## Frustration and the response of an odd Ising ring

### Gauge invariance

Take Ising spins $s_i=\pm1$ on the sites of a connected graph, with energy

$$H=-\sum_{\langle ij\rangle}J_{ij}s_is_j-\sum_i h_is_i ,$$

each bond counted once. Positive $J_{ij}$ is ferromagnetic, and the fields $h_i$ are energies. Let $e_i=\pm1$ be any fixed set of signs. Under

$$s_i\to e_is_i,\qquad J_{ij}\to e_ie_jJ_{ij},\qquad h_i\to e_ih_i$$

every term of $H$ is unchanged, because $e_i^2=1$. The map $s_i\to e_is_i$ permutes the spin configurations, so the partition function $Z$ takes the same value for the old and the new couplings and fields.

At $h_i=0$ this fixes what $Z$ can depend on. Choose a spanning tree of the graph and set $e=1$ at its root. Going outward along the tree, choose each further $e_i$ so that the tree bond reaching site $i$ becomes positive. Each bond outside the tree closes one loop with tree bonds. The product of the signs of $J$ around a loop is invariant, since each $e_i$ enters it twice. The remaining bond therefore carries the sign of its loop product. Hence $Z$ at zero field is a function of the magnitudes $|J_{ij}|$ and the loop products. A loop with product $-1$ is *frustrated*: no configuration satisfies all its bonds.

Two families have no frustrated loop.

- **Bipartite antiferromagnet.** Set $e_i=+1$ on one sublattice and $-1$ on the other. Every bond changes sign, and the ferromagnet with the same $|J_{ij}|$ results. The two zero-field free energies coincide, so the ordering temperatures obey $T_N=T_c$. A uniform field becomes a staggered one, and the reverse.
- **Mattis magnet.** Here $J_{ij}=J^0_{ij}\varepsilon_i\varepsilon_j$ with $J^0_{ij}\ge0$ and fixed $\varepsilon_i=\pm1$. The choice $e_i=\varepsilon_i$ gives the ferromagnet with couplings $J^0_{ij}$.

### The reference ring

Let $N$ be odd, and let all $N$ bonds of a ring be antiferromagnetic, $J_{i,i+1}=-J$ with $J>0$. The loop product is $(-1)^N=-1$. The product of all $s_is_{i+1}$ around the ring is $+1$, so the number of satisfied bonds is even and the number $j$ of violated bonds is odd. A choice of violated bonds fixes the spins up to a global reversal. There are thus $2\binom{N}{j}$ states with energy $-(N-2j)J$. The lowest energy, $-(N-2)J$, belongs to $j=1$ and has $2N$ states.

Write $K=J/k_BT$, $t=\tanh K$ and $y=e^{-2K}$. The model ring has $N$ = 9 spins at 5 K and an assumed coupling $J$ = 1 meV, which gives $K$ = 2.32.

**Question.** One feature of this ring is changed at fixed temperature. What are the sign and size of the response when

1. one bond is reversed in sign;
2. two bonds are reversed in sign;
3. one bond is weakened by $\delta$ = 0.4 meV, removed, or strengthened by 0.4 meV;
4. one more spin is inserted, with the same antiferromagnetic coupling;
5. the ring is scrambled by random gauge signs $\varepsilon_i$, while the applied field stays uniform?

For changes 1 to 3 the response is the change $\Delta F$ of the zero-field free energy. For 4 and 5 it is the change of the total uniform susceptibility $X=\partial\langle M\rangle/\partial h$ at $h=0$, where $M=\sum_is_i$. On a finite ring $\langle M\rangle=0$ at zero field, so $k_BTX=\langle M^2\rangle$.

### Prediction by reasoning

The estimates in this part keep the states of lowest order in $y$. In the reference ring the states with three violated bonds have the total weight

$$\frac{\binom N3}{N}\,y^2=\frac{(N-1)(N-2)}{6}\,y^2$$

relative to those with one. Here this is 8.67 × 10⁻⁴.

**1. One reversed bond.** The loop product becomes $+1$ and the frustration is gone. All bonds can be satisfied, so the energy falls by $2J$. The number of ground states falls from $2N$ to 2, which costs entropy. The ratio of the leading weights is $2e^{NK}/(2Ne^{(N-2)K})=e^{2K}/N$, and therefore

$$\Delta F\simeq-2J+k_BT\ln N .$$

The energy term lowers $F$ and the entropy term partly offsets it. The corresponding entropy change is $-k_B\ln N$.

**2. Two reversed bonds.** The loop product stays $-1$ and no magnitude has changed. Hence $\Delta F=0$ at every temperature. The gauge signs that prove it are $e_i=-1$ on one of the two arcs between the reversed bonds.

**3. One bond of different strength.** Let the magnitude of one bond be $J'=J-\delta$. The ground states of the reference ring split. In one pair of states the altered bond is the violated one, and its energy shifts by $-\delta$. In the other $N-1$ pairs the altered bond is satisfied, and their energy shifts by $+\delta$. Thus

$$\Delta F\simeq-k_BT\ln\frac{(N-1)e^{-\delta/k_BT}+e^{\delta/k_BT}}{N}.$$

For $0<\delta\ll k_BT$ this is $+(N-2)\delta/N$: weakening raises $F$, since most ground states use the bond. For larger $\delta$ the single pair that places its violation on the weak bond gains weight, and $F$ comes down again. With $v=e^{\delta/k_BT}$, the condition $\Delta F=0$ reads $v^2-Nv+N-1=0$, with roots $v=1$ and $v=N-1$. The sign of the response therefore changes at

$$\delta^*\simeq k_BT\ln(N-1),$$

which is 0.896 meV here. Weakening by 0.4 meV lies below this value and should raise $F$. Removal, $\delta=J$, lies above it and should lower $F$. Strengthening is the case $\delta<0$ and should lower $F$.

**4. One more spin.** In each ground state of the odd ring the spins alternate except at one bond, so $M=\pm1$ and $\langle M^2\rangle\simeq1$. The ring with $L=N+1$ spins is bipartite. Its two ground states alternate perfectly and have $M=0$, so $X$ should fall. The size follows from the states with two violated bonds, which cost $4J$. The two violated bonds cut the ring into two arcs. If both arcs have an odd number of spins, each contributes the same $\pm1$ and $M=\pm2$. If both are even, $M=0$. There are $(L/2)^2$ bond pairs of the odd kind, each with two states. Dividing by the two ground states gives

$$\langle M^2\rangle\simeq\frac{2(L/2)^2\cdot4\,y^2}{2}=L^2y^2 .$$

**5. Random gauge signs.** The couplings become $-J\varepsilon_i\varepsilon_{i+1}$, with independent $\varepsilon_i=\pm1$ of equal probability. The loop product is unchanged, so the zero-field free energy does not respond. The uniform field does not follow the gauge transformation, however, and $X$ can change. In the reference ring the alternating moments nearly cancel. Random signs remove the correlation between different sites on average, so each spin contributes its own square and the average of $\langle M^2\rangle$ is $N$. The susceptibility should rise, by a factor of about $N$.

### Calculation

**Free energy for any set of bonds.** Let $K_i=J_{i,i+1}/k_BT$, with its sign. For $s_is_{i+1}=\pm1$,

$$e^{K_is_is_{i+1}}=\cosh K_i\,(1+s_is_{i+1}\tanh K_i).$$

Multiply these factors around the ring and sum over the spins. A term survives if every spin occurs an even number of times, which leaves the empty product and the full loop:

$$Z=2^N\prod_i\cosh K_i\left(1+\prod_i\tanh K_i\right).$$

The signs enter through the loop product alone, as gauge invariance requires. The reference ring has $Z=(2\cosh K)^N(1-t^N)$.

**Change 1.** The reversed bond turns $-t^N$ into $+t^N$:

$$\Delta F=-k_BT\ln\frac{1+t^N}{1-t^N}<0 .$$

The sign holds at every finite temperature, since $0<t<1$. Inserting $t=(1-y)/(1+y)$ and letting $y\to0$ turns the fraction into $1/(Ny)=e^{2K}/N$, which is the estimate above.

**Change 2.** Two reversals multiply the loop product by $(-1)^2$, and $Z$ is unchanged.

**Change 3.** With $K'=J'/k_BT$ for the altered bond,

$$Z(K')=2^N\cosh^{N-1}\!K\,\left(\cosh K'-t^{N-1}\sinh K'\right).$$

Define $a$ by $\tanh a=t^{N-1}$. The bracket equals $\cosh(K'-a)/\cosh a$, so

$$\Delta F=-k_BT\ln\frac{\cosh(K'-a)}{\cosh(K-a)} .$$

For odd $N\ge3$ one has $t^{N-1}<t$ and hence $a<K$. The slope $\partial F/\partial J'=-\tanh(K'-a)$ is negative at $K'=K$: a slight strengthening lowers $F$, and a slight weakening raises it. As a function of $K'$, $F$ has its maximum at $K'=a$ and is symmetric about it. It returns to its initial value at $K'=2a-K$, that is, at

$$\delta^*=2(K-a)k_BT=k_BT\ln\left[e^{2K}\,\frac{1-t^{N-1}}{1+t^{N-1}}\right].$$

For $y\to0$ the fraction tends to $(N-1)y$, and the square bracket to $N-1$, in agreement with the reasoning. For the model ring $\delta^*$ = 0.895 meV, which is larger than 0.4 meV and smaller than $J$. Removal of the bond, $K'=0$, thus lies beyond the change of sign.

The free energy change peaks at $\delta=\delta^*/2$ and returns to zero at $\delta^*$, as the calculated $\Delta F$ shows when it is plotted against the weakening $\delta$ of one bond, with $N$ = 9, $J$ = 1 meV and $T$ = 5 K held fixed. Negative $\delta$ strengthens the bond and lowers $F$. Beyond $\delta=J$ the bond is ferromagnetic, and the right end of the curve, $\delta=2J$, is the reversed bond of change 1.

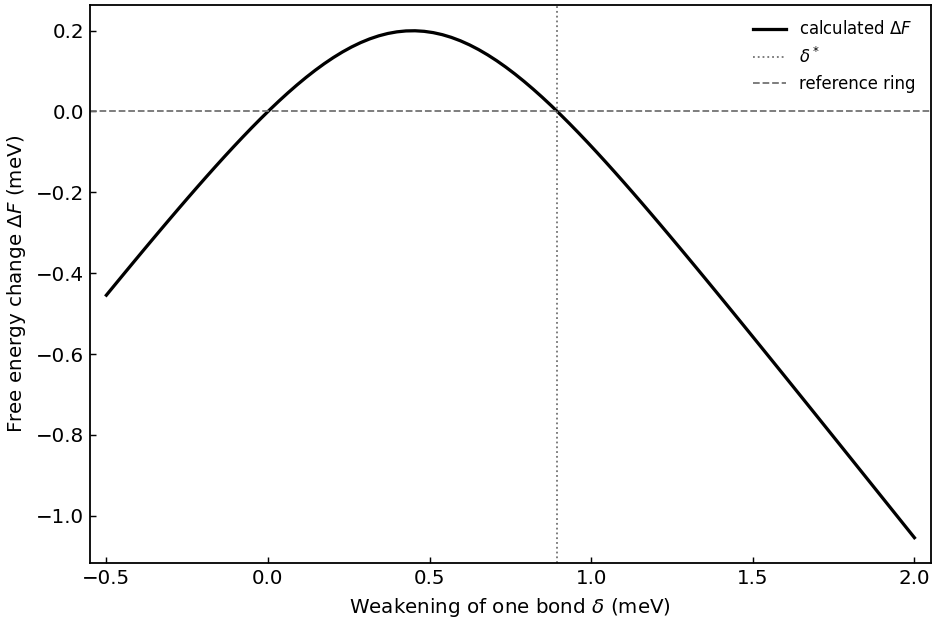

| Change | Estimated $\Delta F$ (meV) | Calculated $\Delta F$ (meV) |
|---|---:|---:|
| One bond reversed | −1.05 | −1.05 |
| Two bonds reversed | 0 | 0 |
| One bond weakened by 0.4 meV | 0.197 | 0.197 |
| One bond removed | −0.0853 | −0.0860 |
| One bond strengthened by 0.4 meV | −0.358 | −0.358 |

The largest difference between the two columns, before rounding, is 0.0011 meV.

**Change 4.** Consider a ring of $n$ equal bonds with $u=\tanh K_i$. Inserting $s_is_{i+r}$ into the expansion leaves two surviving terms, one for each arc that joins the two sites:

$$\langle s_is_{i+r}\rangle=\frac{u^r+u^{n-r}}{1+u^n},\qquad 0\le r\le n-1 .$$

The geometric sums over $r$ give

$$\frac{\langle M^2\rangle}{n}=\frac{1+u}{1-u}\,\frac{1-u^n}{1+u^n}.$$

The antiferromagnetic ring has $u=-t$, and $(1-t)/(1+t)=e^{-2K}$. For the odd and the even ring this yields

$$\langle M^2\rangle_{N}=Ne^{-2K}\frac{1+t^{N}}{1-t^{N}},\qquad
\langle M^2\rangle_{L}=Le^{-2K}\frac{1-t^{L}}{1+t^{L}} .$$

The values are 1.00 for 9 spins and 0.00927 for 10 spins; the estimates were 1 and 0.00929. Inserting the spin divides the susceptibility by 108. The sublattice flip gives the even result a second reading: it is also the response of a ferromagnetic ring of $L$ spins to a staggered field. The odd ring has no such reading, because alternating signs $e_i$ leave one bond antiferromagnetic.

**Change 5.** Let $\sigma_i=\varepsilon_is_i$ be the spins after the scrambling is undone. They have the correlations of the reference ring, and

$$\langle M^2\rangle=\sum_{i,j}\varepsilon_i\varepsilon_j\langle\sigma_i\sigma_j\rangle .$$

The average of $\varepsilon_i\varepsilon_j$ over the random signs is $\delta_{ij}$, the Kronecker symbol. The averaged $\langle M^2\rangle$ is therefore $N$ at every temperature, and the averaged susceptibility per spin is $1/k_BT$. To find the sign of the change, define $b$ by $\tanh b=t^N$. Then $\langle M^2\rangle_N/N=e^{-2(K-b)}$, which is less than 1 because $b<K$ for $N\ge3$. The scrambling raises the averaged susceptibility at every finite temperature. In the model ring the factor is 8.98, against the estimate 9.

The same average gives the susceptibility of the symmetric Mattis magnet, whose $\varepsilon_i$ are independent and equally likely to be $+1$ or $-1$. Let the mapped ferromagnet be translation invariant and in a phase with spontaneous magnetisation $\langle\sigma_i\rangle=m_0$. The linear response to a uniform field within that phase is

$$\chi=\frac{1}{Nk_BT}\sum_{i,j}\varepsilon_i\varepsilon_j\left(\langle\sigma_i\sigma_j\rangle-m_0^2\right).$$

Averaging leaves the terms with $i=j$, for which $\sigma_i^2=1$:

$$\overline{\chi}=\frac{1-m_0^2}{k_BT}.$$

The finite ring has $m_0=0$, which returns $1/k_BT$.

### What sets the sign

At zero field, a change of bond signs acts through the loop product: one reversal lowers $F$ and two leave it unchanged. A change of magnitude in the frustrated ring acts through the competition between the $N-1$ pairs of ground states that satisfy the altered bond and the one pair that violates it. This competition reverses the response at $\delta^*$. In a uniform field the gauge signs themselves matter, because the transformation also turns the field. Two rings with the same zero-field free energy can then differ in susceptibility, as change 5 shows.